RECRYSTALLISATION WITH CONCURRENT RECOVERY

Conventions
- t: time since the start of an isothermal anneal.
- ρ: dislocation length per volume in the deformed matrix; ρ₀ is its value at t = 0.
- P: driving pressure on a boundary between a new grain and the matrix, positive when the new grain grows. P₀ = P(0).
- M: boundary mobility, defined by v = M P, with v the boundary speed.
- N: number of new grains per volume. R: radius of an unimpinged new grain.
- X: recrystallised volume fraction.
- τ: recovery time, defined in Problem 2. s = t/τ and p = P/P₀.
- Λ = M P₀ τ, a length. K = (4π/3) N Λ³, a pure number.
- ln is the natural logarithm.

Premises used throughout
- All new grains exist at t = 0 with zero radius (site saturation).
- Their centres are independent and uniformly distributed in a large volume.
- New grains contain no dislocations and grow as spheres until they meet. Boundaries between two new grains stay at rest.
- M is constant. Boundary curvature, solutes and particles exert no pressure.
- Recovery lowers ρ uniformly in the matrix.

PROBLEM 1. Driving pressure from stored dislocations

(a) The energy per dislocation length is taken as G b²/2, with shear modulus G and Burgers vector length b. Find P.
(b) Express G for a cubic polycrystal in the Voigt average, which assumes the same strain in every grain.

Solution

(a) The stored energy per volume of matrix is ρ G b²/2. A boundary element of area A that advances by dx removes the dislocations in the volume A dx. The energy released is (ρ G b²/2) A dx. Setting it equal to the work P A dx gives

P = ρ G b²/2.

With G and b fixed, P is proportional to ρ, so p = ρ/ρ₀.

(b) Take orthogonal unit vectors u (plane normal) and w (shear direction), with components along the cube axes. The cubic stiffness tensor is

Cᵢⱼₖₗ = C12 δᵢⱼδₖₗ + C44 (δᵢₖδⱼₗ + δᵢₗδⱼₖ) + H δ(ijkl), with H = C11 − C12 − 2 C44.

Here δ(ijkl) is 1 if all four indexes agree and 0 otherwise. Contract with uᵢ wⱼ uₖ wₗ and use u·w = 0:

C′ = C44 + H Σᵢ uᵢ² wᵢ².

Average over orientations. For fixed u, the mean of w₃² over directions normal to u is (1 − u₃²)/2. The means of u₃² and u₃⁴ over the sphere are 1/3 and 1/5. Hence

⟨u₃² w₃²⟩ = (1/3 − 1/5)/2 = 1/15.

The three axes contribute equally, so the sum averages to 1/5:

G = C44 + H/5 = (C11 − C12 + 3 C44)/5.

PROBLEM 2. Decay of the driving pressure

Recovery of order m obeys dρ/dt = −k ρ^m, with k > 0 constant and m ≥ 1. Find p(s), and give the cases m = 1 and m = 2.

Solution

Insert ρ = ρ₀ p and define

τ = 1/(k ρ₀^(m−1)).

The rate law becomes dp/ds = −p^m, with p(0) = 1. At t = 0 the relative loss rate is 1/τ for every m.

For m > 1, separation of variables gives

p^(1−m) = 1 + (m − 1) s.

Second order, m = 2:

P = P₀/(1 + t/τ), τ = 1/(k ρ₀).

First order, m = 1:

P = P₀ exp(−t/τ), τ = 1/k.

The second-order τ depends on the initial dislocation density; the first-order τ does not.

Since exp(s) > 1 + s for s > 0, the exponential law gives the lower pressure at every t > 0 when P₀ and τ are the same.

PROBLEM 3. Radius of a free grain

Find R(t) for both recovery laws, and compare with growth at constant pressure P₀.

Solution

The speed is dR/dt = M P, with R(0) = 0. Therefore

R(t) = ∫₀ᵗ M P dt′ = Λ ∫₀ˢ p(s′) ds′.

No recovery, p = 1:

R = Λ s = M P₀ t.

Second order:

R = Λ ln(1 + s) = M P₀ τ ln(1 + t/τ).

Exponential:

R = Λ [1 − exp(−s)] = M P₀ τ [1 − exp(−t/τ)].

All three start with slope M P₀. For t → ∞ the logarithm grows without bound, while the exponential law confines the grain to

R∞ = Λ = M P₀ τ.

This is the radius that a grain growing at the initial speed has at t = τ.

PROBLEM 4. Which recovery orders stop growth?

For which m ≥ 1 does R stay bounded as t → ∞?

Solution

Use p as the integration variable. From Problem 2, ds = −dp/p^m, so

R = Λ ∫ₚ¹ q^(1−m) dq.

For m ≠ 2:

R = Λ [1 − p^(2−m)]/(2 − m).

For m = 2:

R = −Λ ln p.

As t → ∞, p → 0 for every m ≥ 1. Three cases follow.

- 1 ≤ m < 2: p^(2−m) → 0 and R∞ = Λ/(2 − m). Growth has a finite reach.
- m = 2: R grows without bound, as a logarithm.
- m > 2: p^(2−m) → ∞ and R grows without bound, as a power of time.

Second order is the border case. Setting m = 1 recovers R∞ = Λ.

Example with m = 3/2: p = (1 + s/2)⁻², whose integral from 0 to ∞ is 2. The formula gives 1/(2 − 3/2) = 2.

PROBLEM 5. From radius to recrystallised fraction

(a) Show that a matrix point is consumed by time t exactly when at least one grain centre lies within R(t) of it.
(b) Derive X(t).

Solution

(a) No grain can reach the point x before its free radius equals the distance to x. So a centre within R(t) is necessary.

For sufficiency, let A be the centre nearest to x, and let y be a point on the segment from A to x. For any other centre B, the triangle inequality gives

|y − B| ≥ |x − B| − |x − y| ≥ |x − A| − |x − y| = |y − A|.

No other grain reaches y earlier than grain A. The path from A to x is therefore not blocked by an earlier arrival, and x is consumed when R = |x − A|. The argument needs the same R(t) for all grains; it does not need a constant speed.

(b) Let the sample volume be Ω, with NΩ centres. A sphere of radius R around x has volume V = 4πR³/3. The probability that it contains no centre is

(1 − V/Ω)^(NΩ) → exp(−N V) for Ω → ∞ at fixed N.

This is the probability that x is still unrecrystallised, which equals 1 − X. Hence

X(t) = 1 − exp[−(4π/3) N (∫₀ᵗ M P dt′)³].

In terms of K:

- No recovery: X = 1 − exp(−K s³).
- Second order: X = 1 − exp{−K [ln(1 + s)]³}.
- Exponential: X = 1 − exp{−K [1 − exp(−s)]³}.

For t → ∞ the first two tend to 1. The exponential law saturates at

X∞ = 1 − exp(−K) = 1 − exp[−(4π/3) N (M P₀ τ)³] < 1.

The remaining fraction exp(−K) loses its stored energy by recovery alone.

PROBLEM 6. Apparent Avrami exponent

Define Y = −ln(1 − X) and the local exponent n = d ln Y/d ln t. Find n for both recovery laws and show that it lies below 3 for t > 0.

Solution

Y is proportional to R³, so

n = 3 d ln R/d ln t = 3 t M P/R.

The prefactor N drops out. Without recovery n = 3.

Second order:

n = 3 s/[(1 + s) ln(1 + s)].

Let f = (1 + s) ln(1 + s) − s. Then f(0) = 0 and f′ = ln(1 + s) > 0 for s > 0. So f > 0 and n < 3. The derivative is

dn/ds = 3 [ln(1 + s) − s]/[(1 + s) ln(1 + s)]² < 0.

The exponent falls steadily, and for large s it approaches zero as 3/ln s. The fraction X nevertheless tends to 1.

Exponential:

n = 3 s/[exp(s) − 1].

Since exp(s) − 1 > s, again n < 3. The derivative has the sign of exp(s) − 1 − s exp(s), which is negative because 1 − exp(−s) < s. This exponent also falls steadily to zero, but here X stops at X∞.

Short times: both expressions expand as

n = 3 − 3s/2 + O(s²).

The first departure from 3 thus measures τ but does not distinguish the two laws.

A straight line through two points of the Avrami plot, at t₁ and t₂, has the slope

n̄ = 3 ln[R(t₂)/R(t₁)]/ln(t₂/t₁).

This is the mean of n over ln t between the two times. It lies below 3 as well, although the growth is three-dimensional and no nucleus was added or lost.

PROBLEM 7. Time to a chosen fraction

Find the time t_X at which the fraction X is reached, with and without recovery.

Solution

The radius needed is the same in all cases:

a = [−3 ln(1 − X)/(4πN)]^(1/3).

Put r = a/Λ and invert the three radius laws.

- No recovery: t_X = τ r.
- Second order: t_X = τ [exp(r) − 1].
- Exponential: t_X = −τ ln(1 − r), provided r < 1.

For r ≥ 1 the exponential law has no finite solution: the grains cannot reach the radius a. The condition r < 1 is equivalent to X < X∞.

The delay factor for second-order recovery is

[exp(r) − 1]/r = 1 + r/2 + r²/6 + …

All its coefficients are positive, so it increases with r. Later stages of the transformation are stretched more than earlier ones.

PROBLEM 8. Scales for zone-refined iron

Model zone-refined bcc iron by the premises above: one constant mobility and no pressure from solutes or particles. Compiled values (Xianwei Sha 2006) at 300 K are C11 = 232.2 GPa, C12 = 135.6 GPa and C44 = 117 GPa. The model assumes that these moduli also hold at the annealing temperature. Further assumed parameters are

- b = 0.25 nm,
- ρ₀ = 10¹⁵ m⁻²,
- M = 4 × 10⁻¹⁴ m s⁻¹ Pa⁻¹,
- τ = 100 s for either recovery law,
- N = 10¹⁴ m⁻³.

Find G, P₀, the initial speed, Λ and K.

Solution

Shear modulus, from Problem 1:

G = (C11 − C12 + 3 C44)/5 = 89.5 GPa.

Initial driving pressure:

P₀ = ρ₀ G b²/2 = 2.80 MPa.

Initial boundary speed:

M P₀ = 0.112 µm/s.

Reach of growth under exponential recovery:

Λ = M P₀ τ = 11.2 µm.

Control number:

K = (4π/3) N Λ³ = 0.587.

P₀, the speed, Λ and K rest on assumed parameters and belong to the model.

PROBLEM 9. Recrystallisation of the iron model with a decaying growth rate

For the model of Problem 8, find
(a) X and n at 50 s, 100 s and 200 s,
(b) the slope of an Avrami line drawn between the first and last of these times,
(c) the times to X = 1/2 and X = 0.9,
(d) the final state under exponential recovery,
(e) the initial dislocation density above which exponential recovery still permits X = 1/2.

Solution

(a) Insert s = t/τ in the results of Problems 5 and 6.

Fraction X
t = 50 s: no recovery 0.0707; second order 0.0384; exponential 0.0351
t = 100 s: no recovery 0.444; second order 0.178; exponential 0.138
t = 200 s: no recovery 0.991; second order 0.541; exponential 0.316

Local exponent n
t = 50 s: no recovery 3; second order 2.47; exponential 2.31
t = 100 s: no recovery 3; second order 2.16; exponential 1.75
t = 200 s: no recovery 3; second order 1.82; exponential 0.939

At each time the fractions decrease from no recovery to second order to exponential. This is the order of the free radii.

(b) The line between 50 s and 200 s has the slope

- second order: n̄ = 3 ln[ln(1 + s₃)/ln(1 + s₁)]/ln(s₃/s₁) = 2.16,
- exponential: n̄ = 3 ln{[1 − exp(−s₃)]/[1 − exp(−s₁)]}/ln(s₃/s₁) = 1.70,

where s₁ and s₃ belong to the first and last time. Reading either slope as a growth dimension would contradict the spherical growth built into the model.

(c) For X = 1/2 the radius needed is a = 11.8 µm, so r = 1.06.

- No recovery: 106 s.
- Second order: 188 s.
- Exponential: r > 1, so half recrystallisation is not reached at any finite time.

For X = 0.9, r = 1.58.

- No recovery: 158 s.
- Second order: 384 s.
- Exponential: not reached, since r is larger still.

Second-order recovery multiplies the time to X = 1/2 by 1.78 and the time to X = 0.9 by 2.44.

(d) Exponential recovery leaves the fraction at

X∞ = 1 − exp(−K) = 0.444.

This equals the fraction without recovery at t = τ, because both correspond to R = Λ.

Letting t grow in the three expressions for X from Problem 5 separates a delayed transformation from a stopped one, as the plot of X against t shows for fixed K = 0.587 and τ = 100 s. The exponential curve levels off at X∞, which the curve without recovery crosses at t = τ. The second-order curve rises later than the one without recovery but passes X∞ and continues towards 1.

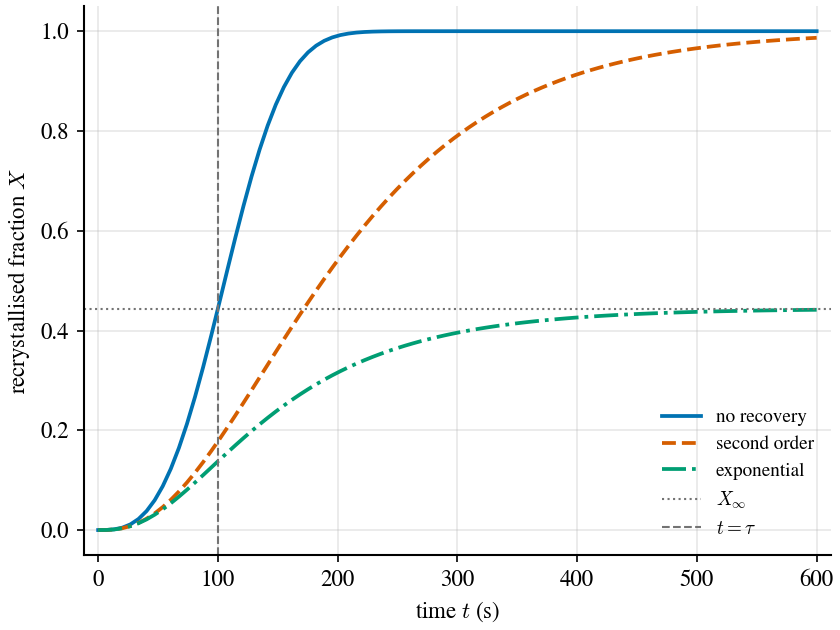

All N grains share the volume fraction X∞, so the mean grain volume is X∞/N. A sphere of this volume has the diameter

d = [6 X∞/(πN)]^(1/3) = 20.4 µm.

The free diameter is 2Λ = 22.4 µm; impingement accounts for the difference.

K varies as τ³. If τ is doubled at fixed M, P₀ and N, the saturation fraction rises to 0.991.

(e) X∞ = 1/2 requires K = ln 2, hence Λ = a with the value of a for X = 1/2. First-order τ does not depend on ρ₀, and Λ is proportional to ρ₀. The threshold is

ρc = ρ₀ a/Λ = 1.06 × 10¹⁵ m⁻².

For ρ₀ > ρc half recrystallisation is reached in finite time. For ρ₀ ≤ ρc it is not. The assumed ρ₀ lies below the threshold, in agreement with X∞ < 1/2.

Result for the iron model: second-order recovery delays recrystallisation and lowers the Avrami exponent, but X still tends to 1. Exponential recovery lowers the exponent and also stops the transformation at X∞ = 1 − exp[−(4π/3) N (M P₀ τ)³].